# The worst gap behind a charged sapphire substrate

## The problem and its conventions

A sapphire substrate stands above a flat, bare metal chuck. Hydrogen at 40 Torr fills the gap of width $d$ between the chuck and the back of the substrate. A conducting film covers the front of the substrate. The substrate has thickness $t$ = 0.65 mm, and its crystal $c$ axis is normal to its faces. An earlier chucking step left a uniform surface charge density $\sigma$ = +2 × 10⁻⁵ C/m² on the back face. This charge stays fixed when the gap width or the applied voltage changes.

Two questions are asked. Which gap width ignites at the lowest voltage between chuck and film, and what is that voltage?

The conventions are:

- $V$ is the potential of the chuck minus the potential of the front film.
- $E$ is the field in the gap and $E_s$ the field in the sapphire. Both count as positive when they point from the chuck towards the film.
- $\varepsilon_r$ is the static relative permittivity of sapphire along $c$, and $s=t/\varepsilon_r$ is its equivalent gap width. The compiled value $\varepsilon_r$ = 11.614 (Stokey 2021) gives $s$ = 0.0560 mm.
- $p$ is the gas pressure, and $\alpha$ is the number of ionisations per electron and unit length along the field.

The model rests on these premises:

- The layers are plane and wide, so that the fields are uniform. Before ignition the gas carries no appreciable space charge, and the sapphire contains no bulk charge.
- The voltage is quasi-static: it stays constant while successive avalanches build up.
- Ionisation follows $\alpha/p=A\exp(-Bp/|E|)$, with assumed coefficients $A$ = 5 cm⁻¹ Torr⁻¹ and $B$ = 130 V cm⁻¹ Torr⁻¹.
- Each ion that reaches the cathode releases $\gamma$ electrons. The assumed value $\gamma$ = 0.02 holds for both the chuck and the sapphire, so that it serves in either polarity.

The voltages and gap widths below are therefore results of this model.

One electron leaving the cathode produces $e^{\alpha d}-1$ ions in the gap. The discharge sustains itself when these ions release one new electron:

$$
\gamma\left(e^{\alpha d}-1\right)=1
\quad\Longrightarrow\quad
\alpha d=L,\qquad L=\ln\!\left(1+\frac1\gamma\right).
$$

## An attempt that goes wrong

> **This attempt is wrong. Its answer must not be used as a voltage limit.**
>
> The displacement is continuous from the gas into the sapphire, so
>
> $$
> \varepsilon_r E_s=E. \tag{1}
> $$
>
> The total voltage is then
>
> $$
> V=Ed+E_st=E(d+s). \tag{2}
> $$
>
> The ignition condition $\alpha d=L$ gives $|E|=Bp/\ln(Apd/L)$. Hence
>
> $$
> |V|=\frac{Bp\,(d+s)}{\ln(Apd/L)}. \tag{3}
> $$
>
> Setting the derivative with respect to $d$ to zero gives $\ln(Apd/L)=1+s/d$. The solution is
>
> $$
> d_*=\frac{s}{W\!\left(\dfrac{Aps}{eL}\right)},\qquad |V|_{\min}=Bp\,d_*, \tag{4}
> $$
>
> where $W$ is the Lambert function, defined by $W(z)e^{W(z)}=z$.
>
> The worst gap is 0.588 mm, and it ignites at 306 V in either polarity. An amplitude of 250 V therefore leaves every gap width dark.

## The symptom

Connect the chuck to the front film, so that $V=0$. Equation (2) then gives $E=0$, and equation (1) gives $E_s=0$. According to the attempt, there is no field on either side of the back face.

That face carries the charge density $\sigma$. Gauss's law, applied to a flat box that encloses a piece of the face, requires

$$
\varepsilon_0\varepsilon_rE_s-\varepsilon_0E=\sigma .
$$

With both fields zero, the left side vanishes and the right side does not. For the stated charge, $\varepsilon_rE_s-E$ must equal 2260 V/mm, whereas the attempt makes it zero.

A second sign is the symmetry of the answer. Reversing $V$ leaves equation (3) unchanged, although the sign of the charge on the sapphire stays fixed. With the charge present, voltages of equal magnitude and opposite sign give gap fields of different magnitude, so the two ignition voltages cannot have equal magnitudes.

## The faulty line

The faulty line is equation (1). It holds for $\sigma=0$, but the problem states a nonzero $\sigma$. The correct line is

$$
\varepsilon_rE_s=E+\frac{\sigma}{\varepsilon_0}. \tag{5}
$$

The ignition condition and the minimisation in the attempt contain no further error. What they determine, however, is the voltage that belongs to the gap field, and this differs from the applied voltage once the face is charged.

## The mended derivation

### Step 1: the gap field

Insert equation (5) into the sum of the two voltage drops:

$$
V=Ed+E_st
=Ed+s\left(E+\frac{\sigma}{\varepsilon_0}\right)
=E(d+s)+V_\sigma,
\qquad
V_\sigma=\frac{\sigma s}{\varepsilon_0}.
$$

The gap field is therefore

$$
E=\frac{V-V_\sigma}{d+s}. \tag{6}
$$

The charge voltage $V_\sigma$ is the applied voltage at which the gap field vanishes. Here it is 126 V.

Equation (6) removes the symptom. At $V=0$ and the gap width $d_*$ found above, the gap field is −196 V/mm and the sapphire field is +178 V/mm. The two voltage drops cancel, and the fields satisfy Gauss's law at the charged face.

### Step 2: ignition at a given gap width

Write $U=V-V_\sigma$, so that $|E|=|U|/(d+s)$. The ignition condition becomes

$$
Apd\,\exp\!\left[-\frac{Bp(d+s)}{|U|}\right]=L .
$$

Taking the logarithm and solving for $|U|$ gives the threshold

$$
U_b(d)=\frac{Bp\,(d+s)}{\ln(Apd/L)},\qquad d>\frac{L}{Ap}. \tag{7}
$$

For $d\le L/(Ap)$ no finite field ignites the gap in this model, because $\alpha<Ap$ keeps $\alpha d$ below $L$.

Since $\alpha$ grows with $|E|$, the gap is dark as long as $|V-V_\sigma|<U_b(d)$. The dark interval of applied voltage is thus

$$
V_\sigma-U_b(d)<V<V_\sigma+U_b(d). \tag{8}
$$

The charge moves the centre of this interval from zero to $V_\sigma$. It leaves the width $2U_b$ unchanged.

### Step 3: the worst gap width

The quantity $V_\sigma$ does not contain $d$. Both ends of the dark interval therefore lie closest to its centre at the gap width that minimises $U_b$. The derivative is

$$
\frac{dU_b}{dd}
=Bp\,\frac{\ln(Apd/L)-1-s/d}{\left[\ln(Apd/L)\right]^2}.
$$

The numerator increases with $d$, since both $\ln d$ and $-s/d$ do. It is negative as $d$ approaches $L/(Ap)$ from above and positive for large $d$. It changes sign once, from negative to positive, so its zero is the global minimum.

At this zero put $x=s/d$. Then

$$
\ln\frac{Aps}{Lx}=1+x
\quad\Longrightarrow\quad
\frac{Aps}{Lx}=e\,e^x
\quad\Longrightarrow\quad
xe^x=\frac{Aps}{eL}\equiv z .
$$

Since $x$ and $z$ are positive, $x=W(z)$ on the principal branch, and

$$
d_*=\frac{s}{W(z)}. \tag{9}
$$

At the minimum the logarithm in equation (7) equals $(d_*+s)/d_*$. The factor $d_*+s$ cancels, which leaves

$$
U_*=U_b(d_*)=Bp\,d_* . \tag{10}
$$

The effect of the sapphire thickness can be read off as well. From $We^W=z$ follows $s/W=(s/z)e^W$, and therefore

$$
d_*=\frac{eL}{Ap}\,e^{W(z)} .
$$

For $s=0$ the same minimisation gives $d=eL/(Ap)$ and the voltage $Bp\,d$. The sapphire thus multiplies both the worst gap width and the lowest $|U|$ by $e^{W(z)}$, which is 1.10 here.

### Step 4: the lowest applied voltage

As long as $|V_\sigma|<U_*$, zero applied voltage lies inside the dark interval at every gap width. The nearer end of the interval then lies at the distance $U_b(d)-|V_\sigma|$ from zero. Its minimum over the gap width is

$$
\boxed{\;|V|_{\min}=Bp\,d_*-\frac{|\sigma|\,s}{\varepsilon_0},
\qquad d_*=\frac{s}{W\!\left(Aps/(eL)\right)}\;} \tag{11}
$$

For positive $\sigma$ this threshold belongs to negative $V$, with the chuck negative with respect to the film. In the gap, the field of the charge and the field of the applied voltage then both point towards the chuck. For negative $\sigma$ the polarity is reversed.

## The size of the error

At the worst gap width, the two calculations compare as follows:

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Worst gap width | 0.588 mm | 0.588 mm |
| Ignition, chuck negative | −306 V | −179 V |
| Ignition, chuck positive | +306 V | +432 V |
| Lowest magnitude | 306 V | 179 V |

The attempt finds the right gap width and the wrong voltage. It overstates the lowest ignition voltage by 126 V, which is 70.5 percent of the mended value.

The consequence shows at the amplitude of 250 V that the attempt declared safe. With the chuck negative, $|U|$ is 376 V. Solving $U_b(d)=|U|$ gives two gap widths, 0.339 mm and 1.33 mm. Every gap width between them ignites. With the chuck positive, $|U|$ is 124 V, which lies below $U_*$, so every gap width stays dark. A test in this polarity alone would miss the fault.

Only the mended threshold for a negative chuck crosses a line of amplitude 250 V; the other three thresholds stay outside the two lines at every gap width shown. The curves give the ignition voltages against $d$ from equation (8) and from the wrong attempt, with $p$ = 40 Torr, $t$ = 0.65 mm and $\sigma$ = +2 × 10⁻⁵ C/m² held fixed; the attempt leaves out the charge. Both pairs of curves come closest together at the same gap width, but the mended pair is shifted upwards by $V_\sigma$.

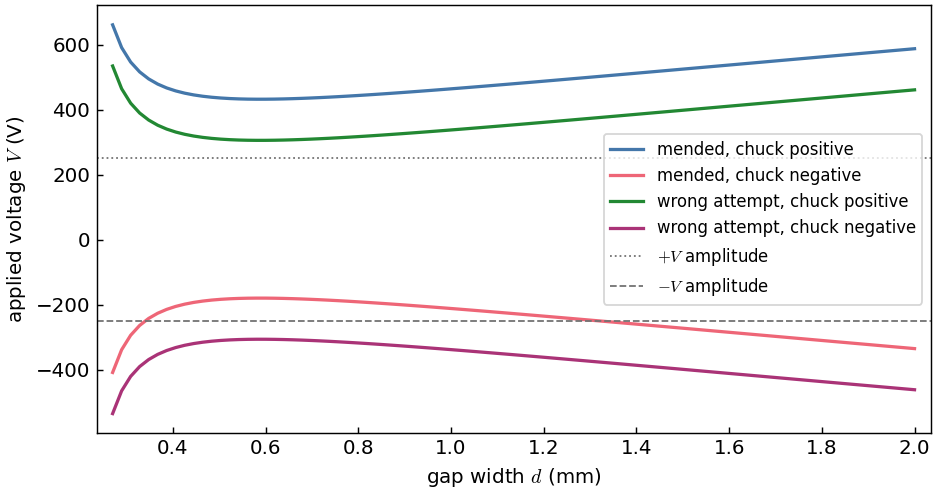

## When the charge comes from an earlier discharge

A discharge in the gap changes $\sigma$ itself. Start with an uncharged substrate at the gap width $d_*$ and raise $V$ to $+U_*$. The gap ignites with its field pointing towards the sapphire. Positive ions drift to the back face and make $\sigma$ positive. By equation (6), the growing $V_\sigma$ reduces the gap field at constant $V$.

Suppose that the discharge stops when $U$ has fallen to the fraction $q$ of $U_*$. The charge left behind then obeys

$$
V_\sigma=U_*-qU_*=(1-q)U_* .
$$

Equation (8) gives the next thresholds:

$$
V_-=V_\sigma-U_*=-qU_*,
\qquad
V_+=V_\sigma+U_*=(2-q)U_* .
$$

With an assumed $q$ = 0.6, the reversed voltage ignites the gap at −183 V, whereas the first ignition needed +306 V. A second ignition in the original polarity needs +428 V.

There is also a charge density at which the worst gap reaches its threshold without any applied voltage. Setting $|V_\sigma|=U_*$ gives

$$
|\sigma|_0=\frac{\varepsilon_0Bp\,d_*}{s}=\frac{\varepsilon_0Bp}{W(z)} .
$$

For the present gas and substrate this is 4.84 × 10⁻⁵ C/m². The stated charge is 41.4 percent of it.

## Two exercises

**1. Find the charge from two ignition voltages.** At one fixed gap width, the gap ignites at +440 V and at −200 V. The same charge is restored before each reading. Find $\sigma$.

*Solution.* The readings are the two ends of the dark interval, $V_+=V_\sigma+U_b$ and $V_-=V_\sigma-U_b$. Half their sum is $V_\sigma$, and half their difference is $U_b$:

$$
\sigma=\frac{\varepsilon_0}{s}\,\frac{V_++V_-}{2},
\qquad
U_b=\frac{V_+-V_-}{2}.
$$

This gives $V_\sigma$ = 120 V and $\sigma$ = +1.90 × 10⁻⁵ C/m². The threshold $U_b$ is 320 V. It lies above the minimum $U_*$, as equation (10) requires.

**2. Set a limit on the charge.** A voltage of amplitude $V_a$ = 100 V is applied in both polarities. How much charge may the back face carry if every gap width is to stay dark?

*Solution.* The larger of the two values of $|U|$ is $V_a+|V_\sigma|$. It must stay below $U_*$, so

$$
|\sigma|<\frac{\varepsilon_0}{s}\left(Bp\,d_*-V_a\right).
$$

The limit is 3.25 × 10⁻⁵ C/m². It applies to either sign of charge, because both polarities of the voltage occur.